CATALYST-SIZE LIMIT IN METAL-ASSISTED VIA ETCHING

Student: A metal disk sinks into silicon and leaves a via hole above it. Why should its radius matter? The silicon under the centre faces the same metal as the silicon under the edge.

Lecturer: It faces the same metal, but its reactant has farther to travel. Let me state the model first.

1. A flat, rigid disk of radius a lies parallel to a flat silicon surface. A gap of uniform height h, filled with etchant, separates them.
2. The disk is solid: no reactant passes through it, and none is consumed on it. Reactant enters the gap at the edge, equally from all sides.
3. One dissolved reactant sets the rate. It moves by diffusion alone, with constant diffusivity D, and its concentration c has reached a steady state.
4. The silicon surface under the disk consumes k c reactant molecules per unit area and time. The rate coefficient k is the same everywhere under the disk and has the unit of a velocity.

Let r be the distance from the axis and z the height above the silicon, so the metal is at z = h. If m reactant molecules remove one silicon atom of volume Ω, the local etch rate is

v(r) = Ω k c(r,0)/m.

The factor Ωk/m is the same at every r, so a ratio of etch rates is a ratio of concentrations at the silicon surface.

Student: Then you need c in two dimensions, r and z.

Lecturer: I start there. In the gap, steady diffusion without a volume reaction means

(1/r) ∂/∂r(r ∂c/∂r) + ∂²c/∂z² = 0.

At the metal, ∂c/∂z = 0. At the silicon, the diffusive flux downward equals the consumption: D ∂c/∂z = k c. Now integrate the equation over z from 0 to h and multiply by D. With C(r) the mean of c over the height,

D h (1/r) d/dr(r dC/dr) + D[∂c/∂z at h − ∂c/∂z at 0] = 0.

The bracket contributes −k c(r,0), so

D h (1/r) d/dr(r dC/dr) = k c(r,0).

No approximation has entered yet. The thin-gap premise is that c(r,0) may be replaced by C(r). Then

(1/r) d/dr(r dC/dr) = C/q², with q = √(D h/k).

The unit of D h/k is (m²/s)(m)/(m/s) = m², so q is a length.

Student: I'll come back to that replacement. How do you solve the equation?

Lecturer: Put x = r/q and C = f(x). The equation becomes

x f″ + f′ = x f.

Try f = b₀ + b₁x² + b₂x⁴ + … . The term bₙx²ⁿ contributes (2n)² bₙ x²ⁿ⁻¹ on the left, and bₙ₋₁x²ⁿ⁻² contributes bₙ₋₁x²ⁿ⁻¹ on the right. Hence bₙ = bₙ₋₁/(4n²). With b₀ = 1 this gives

I₀(x) = Σ (x²/4)ⁿ/(n!)², n = 0, 1, 2, …,

the modified Bessel function of the first kind and order zero.

Student: A second-order equation has two independent solutions. You can't just keep the one you like.

Lecturer: The other is K₀(x), so the general solution is C = A I₀(r/q) + E K₀(r/q). Look at the reactant flowing outward through a small circle around the axis: −2πr h D dC/dr. As x → 0, x I₀′(x) → 0 and x K₀′(x) → −1. The flow therefore tends to 2πhDE. A nonzero E would mean a point source or sink on the axis, and the premises contain neither. So E = 0.

Let Cₐ be the concentration at the edge. Then

C(r) = Cₐ I₀(r/q)/I₀(a/q).

Since I₀(0) = 1, the centre-to-edge etch-rate ratio is

ρ = v(0)/v(a) = 1/I₀(a/q).

Student: You never told me Cₐ. If the bath outside is depleted, Cₐ drops.

Lecturer: Then both rates drop by the same factor, because the equation is linear. Cₐ cancels in ρ.

Student: Show me that the books balance. Does what enters at the edge equal what the silicon consumes?

Lecturer: With I₀′ = I₁, the inflow is

2πa h D C′(a) = 2πa (hD/q) Cₐ I₁(a/q)/I₀(a/q).

For the consumption, use the Bessel equation in the form (x I₀′)′ = x I₀. It gives ∫ x I₀(x) dx = X I₁(X) between 0 and X. With X = a/q,

2πk ∫ C r dr = 2πk q a Cₐ I₁(a/q)/I₀(a/q).

Since hD = kq², the two expressions are equal.

Student: Now the replacement of c(r,0) by C(r). The silicon eats reactant, so c must be lower at the silicon than at the metal.

Lecturer: It is, and we can find out what that does. Try a product that satisfies the full two-dimensional equation:

c = A I₀(βr) cos[β(h − z)].

The radial part gives +β²c and the vertical part −β²c, so they cancel. The slope vanishes at the metal. At the silicon, the condition D ∂c/∂z = k c becomes

β tan(βh) = k/D.

Write y = βh and ε = kh/D. Then y tan y = ε. For y between 0 and π/2 the left side rises from 0 without bound, so there is one root there. If the edge is supplied with the same vertical profile, cos[β(h − z)], this product is the solution, and its surface concentrations give

ρ = 1/I₀(βa).

Student: With β, not 1/q.

Lecturer: Compare them: (βq)² = y²/ε = y/tan y. Since tan y > y, β is smaller than 1/q, and the thin-gap formula slightly understates ρ. As ε → 0, y → 0 and y/tan y → 1, so β → 1/q at fixed q. In the same limit cos y → 1, and the profile becomes uniform across the gap. The condition for the replacement is therefore kh/D ≪ 1.

Student: One more objection. If the centre etches more slowly, the gap won't stay uniform.

Lecturer: Correct. A flat, rigid disk that stays level lowers all its points equally. The gap at the edge therefore grows relative to the gap at the centre at the rate v(a) − v(0) = (1 − ρ)v(a). The formula gives the rates while premise 1 holds, and 1 − ρ tells you how fast the etching itself works against that premise.

Student: So where is the size limit? I see a smooth function, not a cutoff.

Lecturer: You supply the cutoff by demanding ρ ≥ ρₘ, with ρₘ between 0 and 1. Every term of the series for I₀ after the first grows with x, so I₀ rises steadily from 1 without bound. Thus I₀(s) = 1/ρₘ has one positive root s, and the demand is met when

a ≤ s q = s √(D h/k).

For a fixed ρₘ, four times the gap height allows twice the radius. For a small disk, the first two terms of the series give

ρ = 1 − a²/(4q²) + terms of order (a/q)⁴.

The leading loss at the centre grows as the square of the radius.

Student: Put in numbers. A gold disk on silicon, 5 µm across, with a gap of 5 nm.

Lecturer: I treat the gold as the solid disk of premise 2. For the etchant I assume D = 1000 µm²/s and k = 1 µm/s, so the results belong to this model. The radius is a = 2.50 µm, and

q = √(D h/k) = 2.24 µm,
a/q = 1.12,
I₀(a/q) = 1.34,
ρ = 1/I₀(a/q) = 0.748.

The centre etches at 74.8 % of the edge rate.

Student: And the thin-gap condition?

Lecturer: Here kh/D = 5.0 × 10⁻⁶. In the two-dimensional solution, the concentration at the metal exceeds that at the silicon by a fraction 1/cos(βh) − 1 = 2.5 × 10⁻⁶. Using β in place of 1/q changes ρ by a fraction below 10⁻⁵.

Student: Suppose I demand a ratio of at least 0.9.

Lecturer: Then I₀(s) = 1/0.9 gives s = 0.658, and the largest permitted diameter is 2sq = 2.94 µm. The 5 µm disk exceeds this limit.

The plot below shows ρ against the disk diameter for gaps of 5 nm and 20 nm, with D = 1000 µm²/s and k = 1 µm/s held fixed. Both curves fall smoothly, and the size limit is only the place where a curve meets the demanded ratio. With four times the gap, that crossing lies at twice the diameter, so the 5 µm disk would then meet the demand.

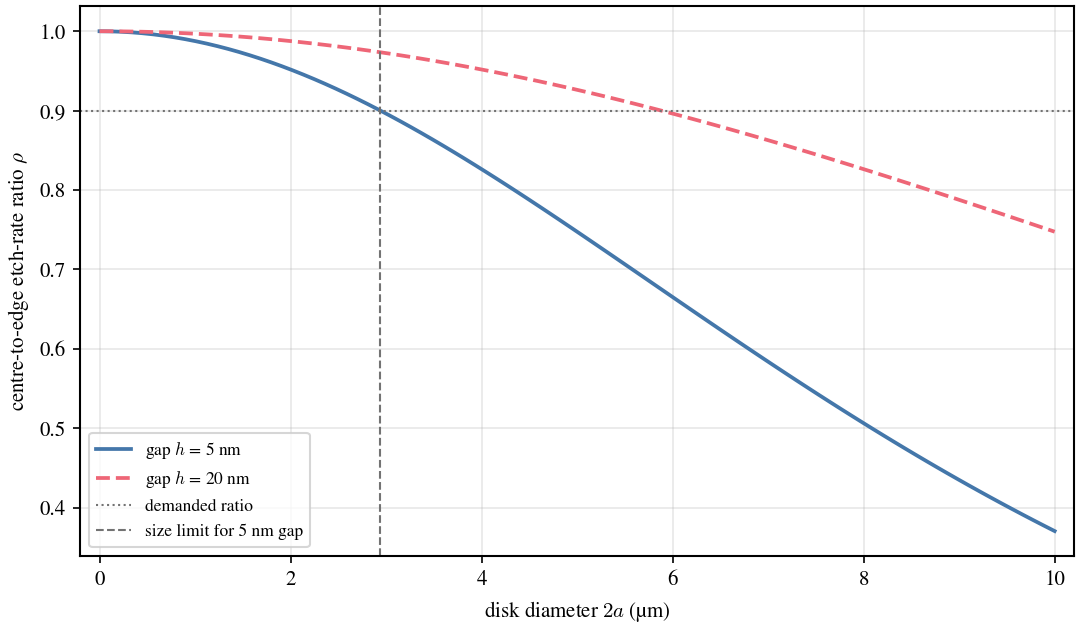

